# Reading the range of a simple uptake formula

Set the tolerance first, then read the time. Here the reference is a mean-field model of dissociative adsorption on an initially bare model surface, with neighbour repulsion (black). Take 10%, the dotted line in panel (b).

The orange curve meets it near 70 s. Until then, $\theta = rt$ is good enough, with $r = 2s_0F/N_s = 5.43\times10^{-4}\ \mathrm{s^{-1}}$ ($s_0$: bare-surface sticking probability, $F$: molecular flux, $N_s$: site density). Carry that time up to the black curve in (a) and compare the coverage with its plateau.

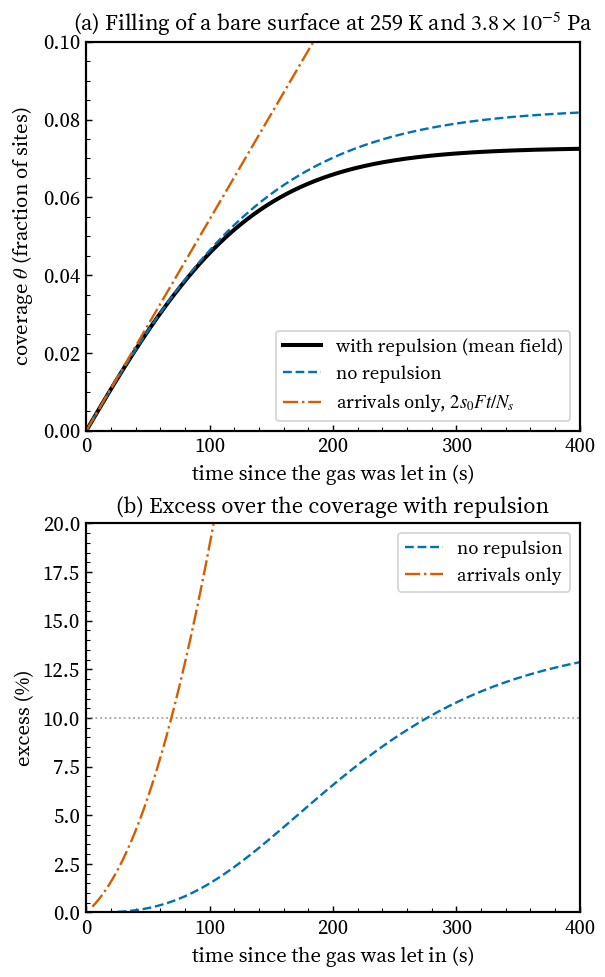

Next, use the shape to find what limits the formula. At early times the orange excess is

$$rt + \tfrac{1}{3}k_d r t^2,$$

with desorption constant $k_d = 0.0662\ \mathrm{s^{-1}}$. The first term is site blocking, the second desorption. At 70 s they give 3.8% and 5.9%: desorption already costs more than blocking, though the surface is nearly empty.

The blue curve keeps both losses and drops only repulsion:

$$\frac{\theta}{1-\theta} = y\tanh(yk_dt),\qquad y=\sqrt{r/k_d}.$$

Its 10% range ends where blue meets the dotted line. Unlike orange, it levels off: the steady coverages, 0.0830 and 0.0728, limit the excess to 14%. With a 15% tolerance, this formula therefore serves at all times under these conditions.

The calculation behind this needed 0.24 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
